## Oxygen uptake on Ge(100): sticking and site density from a beam experiment

**Problem.** Clean Ge(100) at 100 K is dosed by an O$_2$ beam. The flux is $F$ = 1.00 × 10¹⁴ cm$^{-2}$ s$^{-1}$ (molecules per surface area and time), with relative standard error 5 %. The areal density $N$ of adsorbed O atoms has standard error $\sigma$ = 0.05 × 10¹⁴ cm$^{-2}$ at each time. The readings and errors are made up for this exercise.

| $t$ (s) | $N$ (cm$^{-2}$) |
|---|---|
| 20 | 1.30 × 10¹⁴ |
| 40 | 2.07 × 10¹⁴ |
| 80 | 3.18 × 10¹⁴ |
| 160 | 4.13 × 10¹⁴ |
| 320 | 5.03 × 10¹⁴ |
| 640 | 5.51 × 10¹⁴ |

Find the site density $N_s$ and the initial sticking probability $s_0$ (adsorbed per incident O$_2$ at zero coverage).

**Model.** Premises:

- each O$_2$ dissociates onto two adjacent empty sites, one atom per site;
- occupied sites are randomly distributed at every coverage $\theta=N/N_s$;
- there is no desorption or further uptake channel, and $s_0$ and $F$ are constant.

Both sites are empty with probability $(1-\theta)^2$. Each event adds two atoms, so

$$N_s\frac{d\theta}{dt}=2s_0F(1-\theta)^2 .$$

With $\theta(0)=0$, integration gives

$$\frac{1}{1-\theta}-1=u,\qquad \theta=\frac{u}{1+u},\qquad u=\frac{2s_0Ft}{N_s}.$$

**Linear form.** Insert $N=N_s\theta$ and set $y=t/N$:

$$y=a+bt,\qquad a=\frac{1}{2s_0F},\qquad b=\frac{1}{N_s}.$$

The intercept gives $s_0$, the slope $N_s$.

**Weighted fit.** Since $\delta y=-(t/N^2)\,\delta N$, the weights are $w_i=N_i^4/(t_i^2\sigma^2)$. Define $S_k=\sum_i w_it_i^k$, $Y_k=\sum_i w_it_i^ky_i$ and $D=S_0S_2-S_1^2$. Minimising $\chi^2=\sum_i w_i(y_i-a-bt_i)^2$ at fixed weights gives

$$a=\frac{S_2Y_0-S_1Y_1}{D},\qquad b=\frac{S_0Y_1-S_1Y_0}{D}.$$

**Errors.** Take the errors of the $N_i$ as independent, with zero mean, and independent of the flux error. The weights contain the data too. For error-free data, however, all residuals vanish and any weights return the same $a,b$; changes of weight therefore enter at second order. To first order,

$$\mathrm{var}\,a=\frac{S_2}{D},\qquad \mathrm{var}\,b=\frac{S_0}{D},\qquad \mathrm{cov}(a,b)=-\frac{S_1}{D}.$$

Differentiating $N_s=1/b$ and $s_0=1/(2Fa)$:

$$\frac{\sigma_{N_s}}{N_s}=\frac{\sqrt{\mathrm{var}\,b}}{b},\qquad
\left(\frac{\sigma_{s_0}}{s_0}\right)^2=\frac{\mathrm{var}\,a}{a^2}+\left(\frac{\sigma_F}{F}\right)^2 .$$

The flux does not enter $b$, so its error leaves $N_s$ untouched.

**Result.**

- $N_s$ = (6.20 × 10¹⁴ ± 6 × 10¹²) cm$^{-2}$
- $s_0$ = 0.0400 ± 0.0022

The readings contribute 2.4 % to the relative error of $s_0$, less than the flux does. The fit has $\chi^2$ = 3.0, below its first-order expectation of 4 (six readings, two parameters): the scatter gives no reason to enlarge $\sigma$.

The six readings are compared with the fitted uptake curve $N=N_su/(1+u)$, drawn for $F$ = 1.00 × 10¹⁴ cm$^{-2}$ s$^{-1}$ and the values of $N_s$ and $s_0$ above. The curve follows the readings from the steep initial rise to the slow approach to saturation. At the last reading, $t$ = 640 s, it has reached 89 % of $N_s$, so the site density is an extrapolation beyond the data.

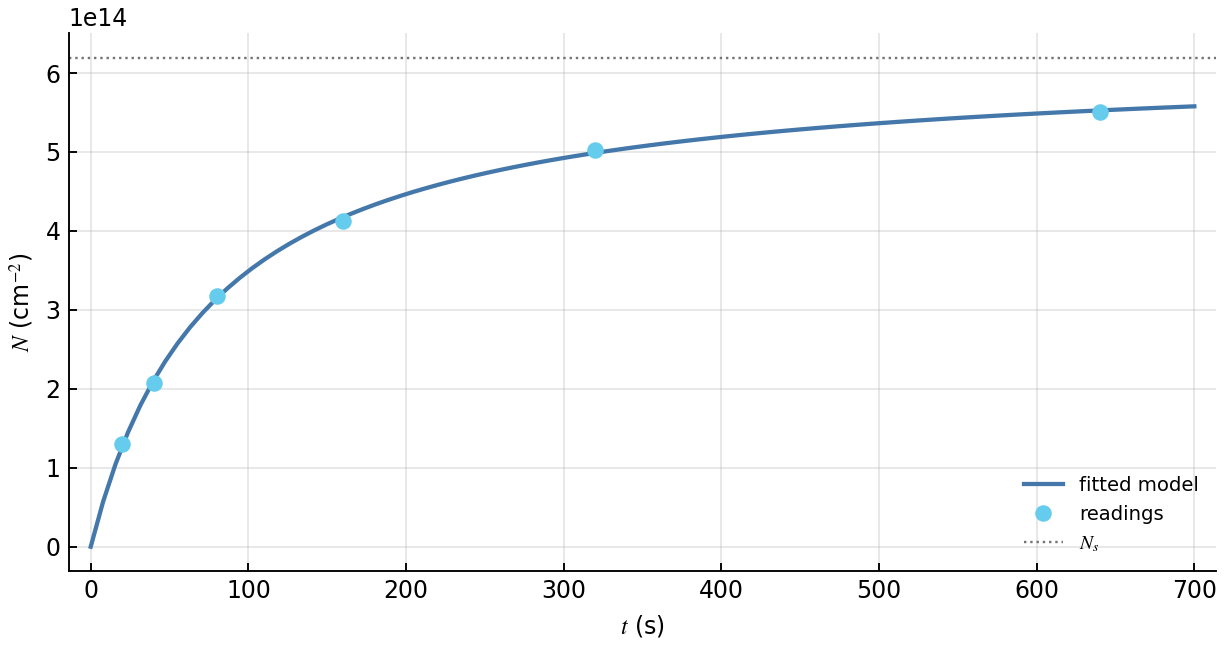

**Half coverage.** $\theta=1/2$ means $u=1$, hence $t_{1/2}=N_s/(2s_0F)=a/b$. The flux cancels, but the covariance must be kept:

$$\left(\frac{\sigma_{t_{1/2}}}{t_{1/2}}\right)^2=\frac{\mathrm{var}\,a}{a^2}+\frac{\mathrm{var}\,b}{b^2}+\frac{2S_1}{abD}.$$

This gives $t_{1/2}$ = (77.4 ± 2.4) s. The last term is positive, so treating $a$ and $b$ as independent would understate the error.